\section*{The adiabatic quantum-classical Liouville equation and the momentum-jump approximation}

\subsection*{Premises and result}

Consider nuclei with $N$ coordinates $R$, momenta $P$, a common mass $M$ and velocity $v=P/M$, coupled to a finite set of electronic states:
\begin{equation}
\hat H=\frac{\hat P^2}{2M}+h(\hat R),\qquad i\hbar\,\partial_t\hat\rho=[\hat H,\hat\rho].
\label{eq:vn}
\end{equation}
In a fixed orthonormal electronic basis, $h(R)$ is a real symmetric matrix, continuously differentiable and piecewise smooth. Its eigenvalues $E_a(R)$, the adiabatic surfaces, are taken to be non-degenerate and its eigenvectors $|a;R\rangle$ real. Writing $\nabla$ for the gradient in $R$ and $\nabla_P$ for that in $P$, define
\begin{equation}
d_{ac}=\langle a|\nabla c\rangle,\quad \Delta_{ac}=E_a-E_c,\quad \omega_{ab}=\frac{\Delta_{ab}}{\hbar},\quad \bar E_{ab}=\frac{E_a+E_b}{2}.
\end{equation}
Differentiating $\langle a|c\rangle=\delta_{ac}$ gives $d_{ac}=-d_{ca}$, so $d_{aa}=0$.

The partial Wigner transform turns the density operator into an electronic matrix on the nuclear phase space:
\begin{equation}
\rho_W(R,P)=\int\frac{d^Ny}{(2\pi\hbar)^N}\,e^{-iP\cdot y/\hbar}K(R,y),\qquad K=\langle R+\tfrac y2|\hat\rho|R-\tfrac y2\rangle .
\label{eq:wigner}
\end{equation}
Its adiabatic elements $\rho_{ab}=\langle a;R|\rho_W|b;R\rangle$ are populations for $a=b$ and coherences otherwise. Both routes below lead to the quantum-classical Liouville equation
\begin{equation}
\partial_t\rho_{ab}=\left(-i\omega_{ab}-v\cdot\nabla+\nabla\bar E_{ab}\cdot\nabla_P\right)\rho_{ab}-\sum_{c\ne a}J_{ac}\rho_{cb}-\sum_{c\ne b}J_{bc}\rho_{ac},
\label{eq:qcle}
\end{equation}
with the transition operator
\begin{equation}
J_{ac}=v\cdot d_{ac}+\tfrac12\Delta_{ac}\,d_{ac}\cdot\nabla_P=(v\cdot d_{ac})\left(1+\tfrac12S_{ac}\cdot\nabla_P\right),\qquad S_{ac}=\frac{\Delta_{ac}\,d_{ac}}{v\cdot d_{ac}}.
\label{eq:J}
\end{equation}
Without the $J$ terms, Eq.~\eqref{eq:qcle} is solved along trajectories:
\begin{equation}
\dot R=\frac PM,\qquad \dot P=-\nabla\bar E_{ab},\qquad \rho_{ab}(t)=\rho_{ab}(0)\exp\left(-i\int_0^t\omega_{ab}\,dt'\right).
\label{eq:flight}
\end{equation}
Each element thus moves on its mean surface, gathers a phase and keeps the energy
\begin{equation}
\varepsilon_{ab}=\frac{P^2}{2M}+\bar E_{ab}
\end{equation}
constant. The $J$ terms transfer weight between elements, changing one index at a time.

Let $n=d_{ac}/|d_{ac}|$, $p=P\cdot n$ and $u=p^2$, so that $S_{ac}=M\Delta_{ac}\,n/p$. For any element $f$, regarded as a function of $u$, the momentum-jump approximation is
\begin{equation}
J_{ac}f(u)\approx(v\cdot d_{ac})\,f(u+M\Delta_{ac}).
\label{eq:jump}
\end{equation}
The position, the sign of $p$ and the momentum perpendicular to $n$ stay fixed.

\subsection*{Route A: gradient expansion in phase space}

\paragraph{Expanding the commutator.}
By Moyal's product rule, the transform of an operator product is
\begin{equation}
(\hat X\hat Y)_W=X_W\exp\left[\frac{i\hbar}{2}\left(\overleftarrow\nabla\cdot\overrightarrow\nabla_P-\overleftarrow\nabla_P\cdot\overrightarrow\nabla\right)\right]Y_W ,
\end{equation}
where each arrow points to the factor being differentiated. Apply it to both products in the commutator of Eq.~\eqref{eq:vn}, keep the order of the matrices, and cut the exponential after its linear term:
\begin{equation}
\partial_t\rho_W=-\frac i\hbar[h,\rho_W]-v\cdot\nabla\rho_W+\frac12\left(\nabla h\cdot\nabla_P\rho_W+\nabla_P\rho_W\cdot\nabla h\right).
\label{eq:fixed}
\end{equation}

\paragraph{Changing the basis.}
Take the $ab$ element of each term. The commutator gives $-i\omega_{ab}\rho_{ab}$. Because the basis depends on $R$, the product rule gives
\begin{equation}
\langle a|\nabla\rho_W|b\rangle=\nabla\rho_{ab}+\sum_c\left(d_{ac}\rho_{cb}+d_{bc}\rho_{ac}\right).
\label{eq:grad}
\end{equation}
Differentiating $h|c\rangle=E_c|c\rangle$ and projecting on $\langle a|$ gives the Hellmann--Feynman relation
\begin{equation}
\langle a|\nabla h|c\rangle=\delta_{ac}\nabla E_a-\Delta_{ac}\,d_{ac}.
\label{eq:hf}
\end{equation}
This matrix is symmetric, so the last term of Eq.~\eqref{eq:fixed} becomes
\begin{equation}
\nabla\bar E_{ab}\cdot\nabla_P\rho_{ab}-\frac12\sum_c\left(\Delta_{ac}\,d_{ac}\cdot\nabla_P\rho_{cb}+\Delta_{bc}\,d_{bc}\cdot\nabla_P\rho_{ac}\right).
\end{equation}
Adding the commutator term and the scalar product of $-v$ with Eq.~\eqref{eq:grad} yields Eqs.~\eqref{eq:qcle} and \eqref{eq:J}.

\paragraph{From derivative to jump.}
Since $\partial_p=2p\,\partial_u$,
\begin{equation}
1+\tfrac12S_{ac}\cdot\nabla_P=1+\frac{M\Delta_{ac}}{2p}\,\partial_p=1+M\Delta_{ac}\,\partial_u .
\end{equation}
The coefficient of $\partial_u$ is independent of $u$, so these are the first two terms of the translation $\exp(M\Delta_{ac}\partial_u)$. Taylor's theorem bounds the difference:
\begin{equation}
\left|f(u+M\Delta_{ac})-(1+M\Delta_{ac}\partial_u)f(u)\right|\le\tfrac12(M\Delta_{ac})^2\max|\partial_u^2f| .
\label{eq:bound}
\end{equation}
Dropping this remainder gives Eq.~\eqref{eq:jump}. Weight arriving in $\rho_{ab}$ at $u$ is drawn from $\rho_{cb}$ at $u+M\Delta_{ac}$, so
\begin{equation}
p_{\rm new}^2=p_{\rm old}^2-M\Delta_{ac}.
\label{eq:rule}
\end{equation}

\paragraph{Energy balance.}
The jump changes the kinetic energy by $-\Delta_{ac}/2$ and the mean surface by $\bar E_{ab}-\bar E_{cb}=\Delta_{ac}/2$, leaving $\varepsilon$ unchanged. The same holds for the second index. Passing between populations takes two jumps, $\rho_{cc}\to\rho_{ac}\to\rho_{aa}$. At one position they lower $p^2$ by $2M\Delta_{ac}$, which pays for the full gap. At different positions the flight between them also conserves $\varepsilon$, so the final $P^2/2M+E_a$ equals the initial $P^2/2M+E_c$.

\subsection*{Route B: short time steps and basis overlaps}

This route propagates the state with unitary operators. By the Trotter product formula, evolution is the limit $\tau\to0$ of alternating drifts $e^{-i\tau\hat P^2/2M\hbar}$ and kicks $e^{-i\tau h(\hat R)/\hbar}$. Bases at neighbouring positions are connected by the overlap matrix
\begin{equation}
O_{ac}(s)=\langle a;R|c;R+s\rangle=\delta_{ac}+s\cdot d_{ac}+\dots
\label{eq:overlap}
\end{equation}

\paragraph{The drift.}
The drift multiplies $\langle P+q/2|\hat\rho|P-q/2\rangle$ by $e^{-i\tau q\cdot v/\hbar}$. The function $\rho_W$ is the Fourier integral of this element over $q$ with the factor $e^{iq\cdot R/\hbar}$, so its new value at $R$ is its old value at $R-v\tau$. The old adiabatic matrix $\rho$ refers to the basis at that earlier point, and the overlaps convert it:
\begin{equation}
\rho'(R,P)=O(-v\tau)\,\rho(R-v\tau,P)\,O(-v\tau)^{\mathsf T}.
\end{equation}
To first order in $\tau$,
\begin{equation}
\frac{\rho'_{ab}-\rho_{ab}}{\tau}=-v\cdot\nabla\rho_{ab}-\sum_c\left(v\cdot d_{ac}\,\rho_{cb}+v\cdot d_{bc}\,\rho_{ac}\right).
\label{eq:drift}
\end{equation}

\paragraph{The kick.}
The kick acts at the two ends $R\pm y/2$ of the kernel: $K'=U^+K(U^-)^\dagger$. In the adiabatic basis of the midpoint $R$, the spectral theorem gives
\begin{equation}
U^\pm_{ac}=\sum_kO_{ak}(\pm\tfrac y2)\,e^{-i\tau E_k(R\pm y/2)/\hbar}\,O_{ck}(\pm\tfrac y2).
\end{equation}
To first order in $y$, an off-diagonal element receives the terms $k=c$ and $k=a$, whose sum is $\pm\frac12y\cdot d_{ac}\,(e^{-i\tau E_c/\hbar}-e^{-i\tau E_a/\hbar})$. Expanding also to first order in $\tau$,
\begin{equation}
U^\pm_{ac}=\delta_{ac}\left[1-\frac{i\tau}{\hbar}\left(E_a\pm\tfrac12y\cdot\nabla E_a\right)\right]\pm\frac{i\tau}{2\hbar}\Delta_{ac}\,y\cdot d_{ac}.
\end{equation}
In the product $U^+K(U^-)^\dagger$ the energies of the two ends subtract and their slopes add:
\begin{equation}
\frac{K'_{ab}-K_{ab}}{\tau}=-i\left(\omega_{ab}+\frac{y\cdot\nabla\bar E_{ab}}{\hbar}\right)K_{ab}+\frac{i}{2\hbar}\sum_c\left(\Delta_{ac}\,y\cdot d_{ac}K_{cb}+\Delta_{bc}\,y\cdot d_{bc}K_{ac}\right).
\label{eq:kick}
\end{equation}
Under the transform \eqref{eq:wigner}, multiplication by $y$ becomes $i\hbar\nabla_P$. Adding the transformed Eq.~\eqref{eq:kick} to Eq.~\eqref{eq:drift} and letting $\tau\to0$ yields Eqs.~\eqref{eq:qcle} and \eqref{eq:J}.

\paragraph{From phase to jump.}
Inside the integral \eqref{eq:wigner}, drift and kick together feed $K_{cb}$ into the element $ab$ with the amplitude
\begin{equation}
-\tau\,(v\cdot d_{ac})(1-i\theta),\qquad \theta=\frac{S_{ac}\cdot y}{2\hbar}.
\end{equation}
Replacing $1-i\theta$ by $e^{-i\theta}$ turns the Fourier factor into $e^{-i(P+S_{ac}/2)\cdot y/\hbar}$. The source element is therefore read at $P+\lambda n$, with $\lambda=M\Delta_{ac}/2p$ to first order in the gap.

To fix the higher orders, require that the displacement stay along $n$ and that the jump, like the flight \eqref{eq:flight}, conserve $\varepsilon$:
\begin{equation}
\frac{(p+\lambda)^2}{2M}+\bar E_{cb}=\frac{p^2}{2M}+\bar E_{ab}\quad\Longrightarrow\quad(p+\lambda)^2=p^2+M\Delta_{ac}.
\end{equation}
The root that vanishes with the gap is
\begin{equation}
\lambda=\operatorname{sgn}(p)\sqrt{p^2+M\Delta_{ac}}-p=\frac{M\Delta_{ac}}{2p}-\frac{(M\Delta_{ac})^2}{8p^3}+\dots
\label{eq:lambda}
\end{equation}
Its leading term matches the one found from the phase, so the requirement is compatible with Eq.~\eqref{eq:qcle}. This gives Eqs.~\eqref{eq:jump} and \eqref{eq:rule} again, and the two jumps $\rho_{cc}\to\rho_{ac}\to\rho_{aa}$ at the same position lower $p^2$ by $2M\Delta_{ac}$.

\subsection*{Example: Tully's single crossing}

Take Tully's one-dimensional single crossing:
\begin{equation}
h=\begin{pmatrix}V&W\\W&-V\end{pmatrix},\qquad V=A\operatorname{sgn}(R)\left(1-e^{-B|R|}\right),\qquad W=Ce^{-DR^2}.
\end{equation}
In atomic units ($\hbar=m_e=1$, energies in hartree, lengths in bohr), the assumed parameters are $A=0.01$, $B=1.6$, $C=0.005$, $D=1$ and $M=2000$. The surfaces are $E_2=-E_1=\sqrt{V^2+W^2}$, so $\bar E_{21}=0$ and the coherence moves without force. At $R=0$ the gap is $\Delta_{21}=2C$, or 0.272 eV, and Eq.~\eqref{eq:hf} gives $|d_{21}|=AB/2C=1.60$ per bohr.

The particle enters on the lower surface with $P=20$, a kinetic energy of 2.72 eV. Each upward jump at $R=0$ lowers $P^2$ by $M\Delta_{21}=20$. The path with both jumps there runs as follows.

\begin{center}
\begin{tabular}{lcccc}
Stage & Element & $\bar E$ & $P$ & $\varepsilon$\\
\hline
Entry, $R\to-\infty$ & $\rho_{11}$ & $-0.010$ & 20.00 & 0.090\\
Arrival at $R=0$ & $\rho_{11}$ & $-0.005$ & 19.49 & 0.090\\
After the first jump & $\rho_{21}$ & $0$ & 18.97 & 0.090\\
After the second jump & $\rho_{22}$ & $0.005$ & 18.44 & 0.090\\
Exit, $R\to+\infty$ & $\rho_{22}$ & $0.010$ & 17.89 & 0.090\\
\end{tabular}
\end{center}

If the second jump is delayed to $R_2=1$, the coherence first gathers the factor $e^{-i\varphi}$, with
\begin{equation}
\varphi=\frac{M}{\hbar P}\int_0^{R_2}\Delta_{21}\,dR=1.40\ \text{rad}.
\end{equation}
The jump then lowers $P^2$ by 32.8, leaving $P=18.09$. The exit momentum is again 17.89, as conservation of $\varepsilon$ requires.

\subsection*{What each route assumes}

\paragraph{Both routes.}
Both use real, differentiable eigenvectors with non-degenerate energies. The jump also needs $v\cdot d_{ac}\ne0$, so that $S_{ac}$ exists, and $p_{\rm old}^2>M\Delta_{ac}$, so that the new momentum is real and non-zero. The first form of $J_{ac}$ in Eq.~\eqref{eq:J} needs neither condition.

\paragraph{Route A.}
This route assumes that the Moyal series can be cut after first order. Where $h$ is smooth, the first term dropped from Eq.~\eqref{eq:fixed} is
\begin{equation}
\frac{i\hbar}{8}\sum_{j,k}\left[\frac{\partial^2h}{\partial R_j\partial R_k},\frac{\partial^2\rho_W}{\partial P_j\partial P_k}\right].
\label{eq:dropped}
\end{equation}
It vanishes, with all later terms, when $h$ is linear in $R$. The jump further assumes that the density varies slowly over an interval $M\Delta_{ac}$ in $u$. For a Gaussian in $u$ with standard deviation $\sigma_u$, the bound \eqref{eq:bound} is $\frac12(M\Delta_{ac}/\sigma_u)^2$ times the peak value. With an assumed $\sigma_u=40$ atomic units, this fraction is 0.125 at the model's crossing. The choice of $u$ as the translated variable is the premise, and energy conservation is the consequence.

\paragraph{Route B.}
This route assumes that $K$ is confined to separations $y$ over which $h$ can be linearised. The next order adds $-(i/8\hbar)[(y\cdot\nabla)^2h,K]$ to $\partial_tK$, and its transform is the term \eqref{eq:dropped}, so the two truncations coincide. The jump further assumes $|\theta|\ll1$ over those separations, since $|e^{-i\theta}-(1-i\theta)|\le\theta^2/2$.

Here energy conservation is the premise, and the translation in $u$ is the consequence. The first-order shift $\lambda=M\Delta_{ac}/2p$ by itself would miss the energy balance by $M\Delta_{ac}^2/8p^2$. For the first jump of the example it is 0.527 atomic units and misses the balance by 1.89 meV, whereas Eq.~\eqref{eq:lambda} gives 0.520 and closes it.

The first-order and the energy-conserving shift merge for $p^2\gg M\Delta_{21}$, as the figure shows against the momentum $p$ after the jump, with $M\Delta_{21}=20$ atomic units held at its value at the crossing. At the example's $p=18.97$ they differ by only 1.4 percent. Towards small $p$ the first-order shift diverges as $1/p$, whereas Eq.~\eqref{eq:lambda} levels off at $\sqrt{M\Delta_{21}}=4.47$, the threshold that the incoming momentum must exceed to pay for the jump.

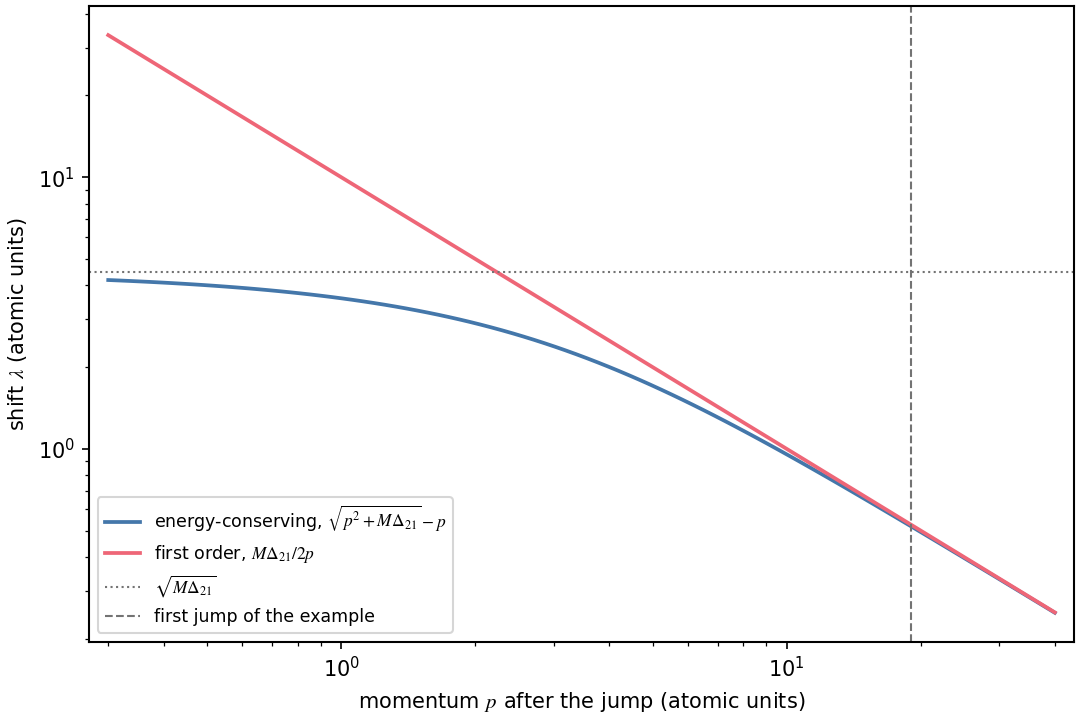

